# Reading a level difference from the bottom of a curve

Take a model chain with one orbital and, on average, one electron per atom. The orbital levels alternate: $-\Delta$ on one atom, $+\Delta$ on the next. Electrons drift towards the lower levels until each low atom holds $q$ extra and each high atom lacks $q$. How large is the level difference $2\Delta$?

## Derivation

Per atom, the free energy has three parts:

$$F(q)=G(q)-\Delta\,q+\tfrac12Uq^2 .$$

The second term is the gain from occupying lower levels. The third is the repulsion between extra charges on the same atom, the only charging cost in this model. $G$ holds the rest: bonding between neighbours and electronic entropy.

Without the level difference all atoms are alike, so moving charge one way costs as much as moving it the other way. Hence $G(q)=G(-q)$, and for small $q$

$$G(q)\approx G(0)+\tfrac12Kq^2,\qquad K>0 .$$

Setting $dF/dq=0$ gives $(K+U)\,q^*=\Delta$ at the minimum. Substituting this back,

$$F(q^*)-F(0)=-\Delta q^*+\tfrac12(K+U)\,q^{*2}=-\tfrac12\Delta\,q^* .$$

Both $K$ and $U$ have dropped out. Chains that differ only in $U$ must therefore have their minima on one straight line through the origin, with slope $-\Delta/2$.

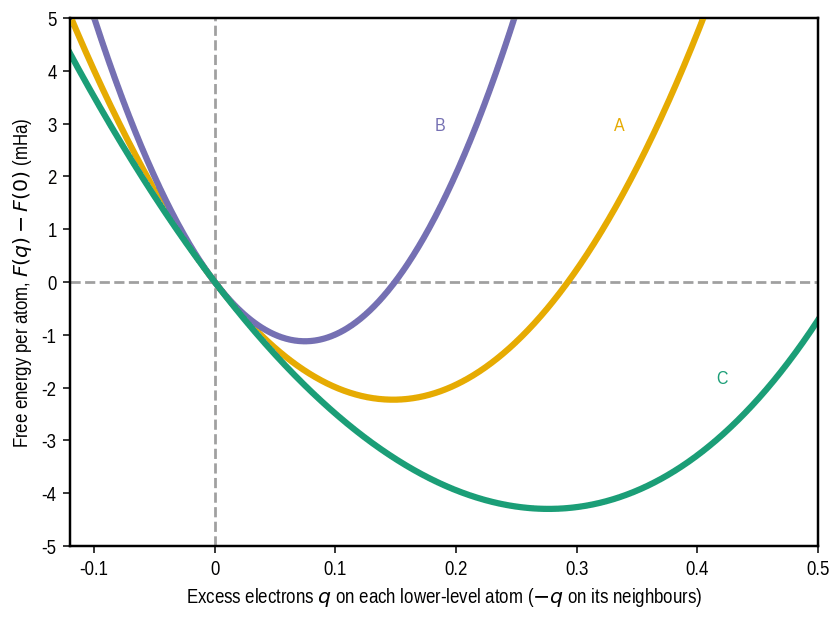

## Test

The three curves were calculated for the same chain with three values of $U$, at an electronic temperature of 0.02 Ha. Lay a ruler from the origin, where the dashed lines cross, to the lowest point of A. Then see how close the lowest points of B and C come to its edge.

The slope of that edge gives the level difference. Curve A bottoms out near $q^*=0.15$, about 2.2 mHa below zero, so

$$2\Delta=\frac{4\times2.2\ \text{mHa}}{0.15}\approx59\ \text{mHa},$$

or about 1.6 eV. The chain was set up with 60 mHa. Repeat the estimate with B, whose minimum is only about half as deep: the answer hardly changes, and you still need not know $U$.

C, the curve with $U=0$, reaches the largest $q^*$ and so strains the small-$q$ approximation most. Its minimum lies below the ruler by roughly the thickness of the drawn curve. The next term allowed by symmetry, $cq^4$, accounts for the direction: repeating the derivation with it gives

$$F(q^*)-F(0)=-\tfrac12\Delta q^*-c\,q^{*4},$$

so a minimum below the line means $c>0$. At large transfer, the bonds and the entropy resist more strongly than a parabola would.